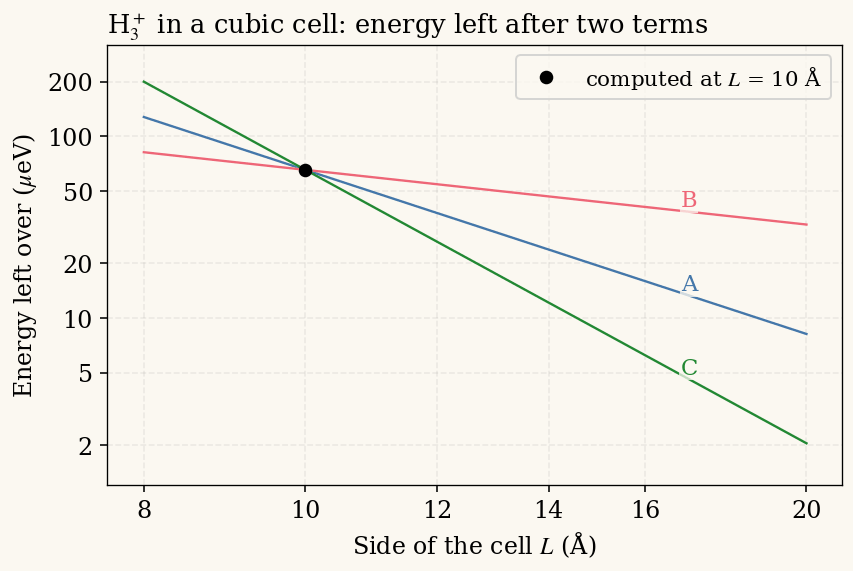

**Problem.** The electron density of an isolated H$_3^+$ ion (Hartree–Fock, small unconverged basis) is frozen and repeated in cubic cells of side $L$. From the periodic-minus-isolated electrostatic energy, the $L^{-1}$ and $L^{-3}$ terms are subtracted. The black point is what remains. Two explanations:

- **A:** the charge's second moment, which sets the $L^{-3}$ term, is slightly wrong.
- **C:** the inputs are right, and this is the next term, $L^{-5}$.

You can afford one more run, at 8 or 20 Å, with a numerical error of up to ±5 µeV. Treat the black point as exact. Which cell do you choose?

**Solution.** Doubling $L$ from 10 Å divides A by $2^3$ and C by $2^5$, so at 20 Å they differ by a factor of four. Now read both lines at the right edge and subtract: the gap is only about 6 µeV, and the error ranges overlap. At the left edge the ratio is merely $(10/8)^2\approx1.6$, yet the gap is about 70 µeV. A fixed error calls for the largest difference, not the largest ratio. Choose 8 Å.

The same run also tests B, a wrong Madelung constant in the $L^{-1}$ term.

**Result.** The 8 Å run leaves 199 µeV. Mark it on the left edge: the second moment is cleared.